# Shift current and shift vector, worked towards a GeS monolayer

**Conventions.** Electrons carry charge $q=-e$ with $e>0$. They are independent, the ions are fixed, and the crystal is time-reversal symmetric with no spin–orbit coupling. Apart from spin, the bands are nondegenerate at every $\mathbf k$, and each is full or empty. The field is uniform and points along axis $b$:

$$E(t)=\mathcal E e^{-i\omega t}+\mathcal E^*e^{i\omega t},\qquad \omega>0,$$

so its peak amplitude is $E_0=2|\mathcal E|$. I define the response by

$$j^a_{\rm dc}=2\sigma^{abb}(\omega)|\mathcal E|^2=\tfrac12\sigma^{abb}(\omega)E_0^2 .$$

With cell-periodic states $u_n(\mathbf k)$ and $\partial_a=\partial/\partial k_a$, I write

$$A^a_n=i\langle u_n|\partial_a u_n\rangle,\qquad r^a_{nm}=i\langle u_n|\partial_a u_m\rangle\quad(n\neq m).$$

Further, $\omega_{mn}=(\varepsilon_m-\varepsilon_n)/\hbar$, $f_{nm}=f_n-f_m$, and $[d\mathbf k]=d^Dk/(2\pi)^D$ in $D$ dimensions. Band sums include spin.

## Problem 1: a gauge-invariant shift

Let $r^b_{nm}=|r^b_{nm}|e^{i\phi_{nm}}$. Show that

$$R^a_{nm}=\partial_a\phi_{nm}+A^a_m-A^a_n$$

does not depend on the phases of the states, and relate it to the covariant derivative $O_{nm;a}=\partial_aO_{nm}-i(A^a_n-A^a_m)O_{nm}$.

**Solution.** I replace $u_n$ by $e^{i\alpha_n(\mathbf k)}u_n$. Then $A^a_n\to A^a_n-\partial_a\alpha_n$ and $\phi_{nm}\to\phi_{nm}+\alpha_m-\alpha_n$. In $R^a_{nm}$ the phase term gains $\partial_a(\alpha_m-\alpha_n)$ and the connections lose the same amount, so $R^a_{nm}$ is unchanged.

Differentiating modulus and phase separately, and using $r^b_{mn}=(r^b_{nm})^*$, I get

$$r^b_{mn}\,r^b_{nm;a}=\tfrac12\partial_a|r^b_{nm}|^2+i|r^b_{nm}|^2R^a_{nm}.$$

Where $r^b_{nm}=0$ the phase is undefined, but the imaginary part of the left side still defines the product $|r^b_{nm}|^2R^a_{nm}$. Swapping the bands gives $R^a_{mn}=-R^a_{nm}$.

## Problem 2: from the velocity to a covariant derivative

Reduce the interband part of the second-order dc current to an expression in the first-order density matrix $\rho^{(1)}$.

**Solution.** The Hamiltonian is $H_0-qE\,r^b$. I split the position operator as $r^a=r^a_e+r^a_i$. The part $r^a_e=i\partial_a+A^a_n$ is diagonal in the bands, and $r^a_i$ has the elements $r^a_{nm}$ with $n\ne m$. Then

$$[r^a_e,O]_{nm}=iO_{nm;a}.$$

The velocity $v^a=(i/\hbar)[H_0,r^a]$ has interband elements $v^a_{nm}=i\omega_{nm}r^a_{nm}$. The equation of motion is

$$i\hbar\,\partial_t\rho=[H_0,\rho]-qE[r^b,\rho].$$

Its second-order time average, written $\langle\cdot\rangle$, gives for $m\neq n$

$$\rho^{(2)}_{mn}=\frac{q}{\hbar\omega_{mn}}\big\langle E\,[r^b,\rho^{(1)}]_{mn}\big\rangle .$$

The frequency in $v^a_{nm}$ cancels the denominator:

$$j^a=q\int[d\mathbf k]\sum_{n\ne m}v^a_{nm}\rho^{(2)}_{mn}
=-\frac{iq^2}{\hbar}\int[d\mathbf k]\,\big\langle E\,{\rm Tr}\big(r^a_i[r^b,\rho^{(1)}]\big)\big\rangle .$$

I move the commutator onto $r^a_i$. For the derivative in $r^b$ this is an integration by parts, and the boundary terms cancel because the integrand is periodic over the zone. The trace becomes $-{\rm Tr}([r^b,r^a_i]\rho^{(1)})$.

Since $[r^a,r^b]=0$,

$$[r^b,r^a_i]=[r^a_e,r^b]=[r^a_e,r^b_i]+[r^a_e,r^b_e].$$

The last commutator is diagonal in the bands. The matrix $\rho^{(1)}$ is not: its source $[r^b,\rho^{(0)}]_{mn}=f_{nm}r^b_{mn}$ has interband elements alone, because each $f_n$ is constant in $\mathbf k$. Hence

$$j^a=-\frac{q^2}{\hbar}\int[d\mathbf k]\sum_{n\neq m}r^b_{nm;a}\,\langle E\rho^{(1)}_{mn}\rangle .$$

## Problem 3: the resonant formula

Find $\rho^{(1)}$ with a small damping rate $\eta$, insert it, and let $\eta\to0^+$. Deal with the band-diagonal current as well.

**Solution.** The $e^{-i\omega t}$ component is

$$\rho^{(1)}_{mn}(\omega)=-\frac{q}{\hbar}\,\frac{f_{nm}r^b_{mn}\mathcal E}{\omega-\omega_{mn}+i\eta}.$$

The other component follows from $\omega\to-\omega$, $\mathcal E\to\mathcal E^*$. Averaging their product with the field gives

$$\langle E\rho^{(1)}_{mn}\rangle=-\frac q\hbar|\mathcal E|^2f_{nm}r^b_{mn}g_{mn},\qquad
g_{mn}=\frac1{\omega-\omega_{mn}+i\eta}-\frac1{\omega+\omega_{mn}-i\eta}.$$

With Problem 1 the current becomes

$$j^a=\frac{q^3}{\hbar^2}|\mathcal E|^2\int[d\mathbf k]\sum_{n\ne m}f_{nm}g_{mn}\Big(\tfrac12\partial_a|r^b_{nm}|^2+i|r^b_{nm}|^2R^a_{nm}\Big).$$

Time reversal allows the choice $u_n(-\mathbf k)=u_n(\mathbf k)^*$, which makes $|r^b_{nm}|^2$ and $\omega_{mn}$ even in $\mathbf k$. The first term is then odd and integrates to zero.

In the second term $f_{nm}R^a_{nm}$ is unchanged by swapping $n$ and $m$, while $g_{nm}=-g_{mn}^*$. Therefore $i\,{\rm Im}\,g_{mn}$ survives, and for $\eta\to0^+$

$${\rm Im}\,g_{mn}\to-\pi\big[\delta(\omega_{mn}-\omega)+\delta(\omega_{mn}+\omega)\big].$$

After relabelling, the two delta functions contribute equally. Dividing by $2|\mathcal E|^2$,

$$\boxed{\;\sigma^{abb}(\omega)=\frac{\pi q^3}{\hbar^2}\int[d\mathbf k]\sum_{n\neq m}f_{nm}\,|r^b_{nm}|^2R^a_{nm}\,\delta(\omega_{mn}-\omega)\;}$$

With $q=-e$ the prefactor is $-\pi e^3/\hbar^2$.

The band-diagonal current is $q\sum_n v^a_n\rho^{(2)}_{nn}$. The source of $\rho^{(2)}_{nn}$ contains $|r^b_{nm}|^2$ and functions of $\omega_{mn}$, so it is even in $\mathbf k$. The band velocity $v^a_n$ is odd. With damping that is also even in $\mathbf k$, this current vanishes.

The damping rate has dropped out, so in this limit $\sigma^{abb}$ contains no scattering time. The result also has a direct reading. Fermi's golden rule gives the transition rate $(2\pi q^2/\hbar^2)|\mathcal E|^2|r^b_{nm}|^2\delta(\omega_{mn}-\omega)$ from a full band $n$ to an empty band $m$. The current is this rate times the charge $q$ times a displacement $R^a_{nm}$.

## Problem 4: what inversion does

Compare a crystal with its inverted image.

**Solution.** The image has the states $u'_n(\mathbf r;\mathbf k)=u_n(-\mathbf r;-\mathbf k)$. Each $\mathbf k$-derivative changes sign, so

$$A'^a_n(\mathbf k)=-A^a_n(-\mathbf k),\qquad r'^b_{nm}(\mathbf k)=-r^b_{nm}(-\mathbf k).$$

The constant phase $\pi$ in the second relation disappears on differentiation, which leaves $R'^a_{nm}(\mathbf k)=-R^a_{nm}(-\mathbf k)$. The weights and energies at $\mathbf k$ are those of the original at $-\mathbf k$. Integration over the zone gives $\sigma'^{abb}=-\sigma^{abb}$.

If a crystal coincides with its image, $\sigma^{abb}=0$. If inversion turns one ferroelectric state into the oppositely polarised one, switching reverses the shift current.

## Problem 5: two bands without phases

For $H(k)=\mathbf d(k)\cdot\boldsymbol\sigma$, with $\boldsymbol\sigma$ the Pauli matrices, valence band $v$ and conduction band $c$, find $|r_{vc}|^2R_{vc}$ for $a=b=x$.

**Solution.** Let $\mathbf n=\mathbf d/|\mathbf d|$ have polar angle $\vartheta$ and azimuth $\varphi$, and let primes mean $d/dk$. I choose

$$u_c=\begin{pmatrix}\cos\frac\vartheta2\\ e^{i\varphi}\sin\frac\vartheta2\end{pmatrix},\qquad
u_v=\begin{pmatrix}-\sin\frac\vartheta2\\ e^{i\varphi}\cos\frac\vartheta2\end{pmatrix}.$$

These give

$$r_{vc}=\tfrac i2(\vartheta'+i\varphi'\sin\vartheta),\qquad A_c-A_v=\varphi'\cos\vartheta,\qquad |r_{vc}|^2=\tfrac14|\mathbf n'|^2 .$$

Adding the derivative of the phase of $r_{vc}$ to $A_c-A_v$, I find

$$|\mathbf n'|^2R_{vc}=\vartheta'(\varphi'\sin\vartheta)'-\vartheta''\varphi'\sin\vartheta+\varphi'\cos\vartheta\,|\mathbf n'|^2=\mathbf n\cdot(\mathbf n'\times\mathbf n'').$$

Derivatives of $|\mathbf d|$ drop out of the triple product, so

$$|r_{vc}|^2R_{vc}=\frac{\mathbf d\cdot(\mathbf d'\times\mathbf d'')}{4|\mathbf d|^3}.$$

## Problem 6: a GeS monolayer

Apply the formula to a model GeS monolayer polarised in its plane along $x$, with light polarised along $x$.

**Solution.** I assume a model of uncoupled chains along $x$, with period $\ell$ and lateral spacing $s$. Each cell has one Ge orbital at $x=0$ with energy $+\Delta$ and one S orbital at $x=\ell/2$ with energy $-\Delta$. Position is diagonal in these orbitals. Ge couples to the S at $+\ell/2$ with $t+\delta$ and to the S at $-\ell/2$ with $t-\delta$, where $0<\delta<t$ and $\Delta>0$. Then

$$\mathbf d=\big(2t\cos\tfrac{k\ell}2,\,-2\delta\sin\tfrac{k\ell}2,\,\Delta\big),\qquad
\mathbf d\cdot(\mathbf d'\times\mathbf d'')=-\tfrac12\Delta t\delta\,\ell^3 .$$

The triple product does not depend on $k$. At resonance the photon energy is $W=\hbar\omega=2|\mathbf d|$, so

$$|r_{vc}|^2R_{vc}=-\frac{\Delta t\delta\,\ell^3}{W^3}.$$

The transition energies run from $E_g=2\sqrt{\Delta^2+4\delta^2}$ at $k=\pi/\ell$ to $E_m=2\sqrt{\Delta^2+4t^2}$ at $k=0$. At the lower edge $|r_{vc}|^2=t^2\ell^2/E_g^2$, and the shift is

$$R_{vc}(\pi/\ell)=-\frac{\Delta\delta}{tE_g}\,\ell .$$

For the density of transitions I use

$$W^2-E_g^2=16(t^2-\delta^2)\cos^2\tfrac{k\ell}2,\qquad E_m^2-W^2=16(t^2-\delta^2)\sin^2\tfrac{k\ell}2 .$$

With $S=\sqrt{(W^2-E_g^2)(E_m^2-W^2)}$ the slope is $|d\omega_{cv}/dk|=\ell S/(2\hbar W)$. Two values of $k$ are resonant, so

$$\int\frac{dk}{2\pi}\,\delta(\omega_{cv}-\omega)=\frac{2\hbar W}{\pi\ell S}.$$

A factor $2$ for spin and $1/s$ for the chains per width give the sheet response for $E_g<W<E_m$:

$$\sigma^{xxx}_{\rm 2D}=-\frac{4q^3\Delta t\delta\,\ell^2}{\hbar s\,W^2S}=\frac{4e^3\Delta t\delta\,\ell^2}{\hbar s\,W^2S}.$$

I take the following assumed model parameters:

| Quantity | Assumed value |
|---|---|
| $\ell$ | 0.4 nm |
| $s$ | 0.4 nm |
| $t$ | 1 eV |
| $\delta$ | 0.3 eV |
| $\Delta$ | 0.8 eV |

The model gap is $E_g=$ 2.00 eV and the upper edge is $E_m=$ 4.31 eV. At the gap the shift is $R_{vc}=$ −0.0480 nm. Its negative sign means that the excited electron moves towards $-x$, from S to Ge across the stronger bond, and the current flows towards $+x$.

For photons of 2.5 eV,

$$\sigma^{xxx}_{\rm 2D}=2.84 × 10⁻⁶\ \mathrm{A\,nm/V^2}.$$

A peak field of 10⁵ V/m at the layer then drives a sheet current density $\tfrac12\sigma^{xxx}_{\rm 2D}E_0^2=$ 1.42 × 10⁻⁵ A/m.

Inverting the chain about a Ge site exchanges the two bonds, $\delta\to-\delta$. The gap stays the same and the current reverses, as Problem 4 requires. The current vanishes at $\delta=0$, where the chain has inversion centres on its sites, and at $\Delta=0$, where it has them at the bond centres.

The chain with $\delta=$ 0.3 eV and its inverted image with $\delta=$ −0.3 eV have sheet responses of equal size and opposite sign at every photon energy shown. The figure plots $\sigma^{xxx}_{\rm 2D}$ between the band edges, with $\ell$, $s$, $t$ and $\Delta$ held at the values in the table. In both cases the magnitude is smallest inside the band and rises steeply towards $E_g$ and $E_m$, where $S$ goes to zero.

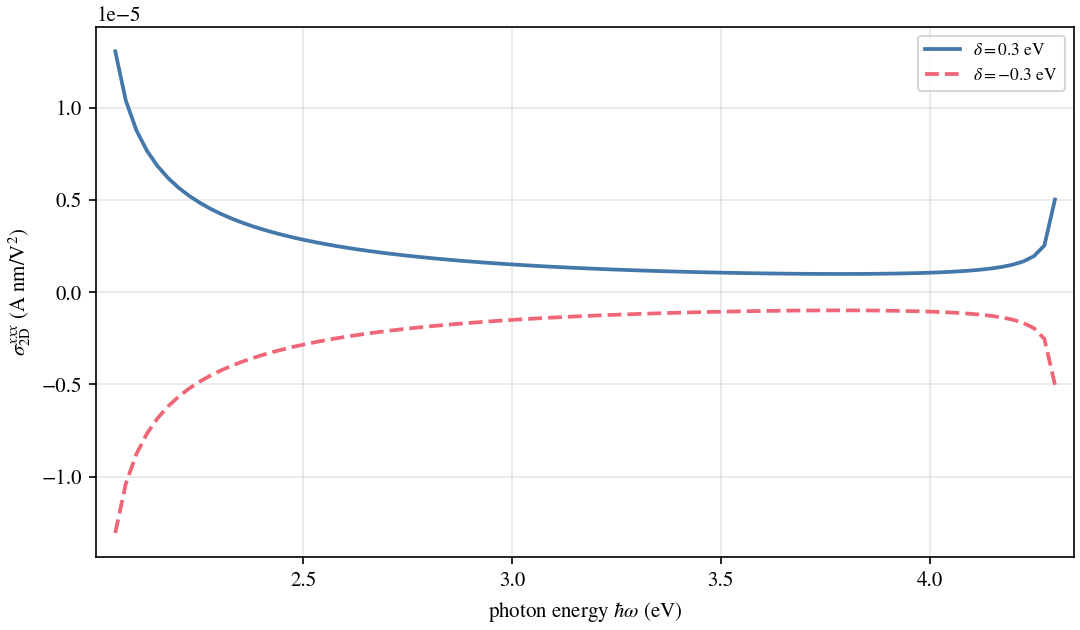

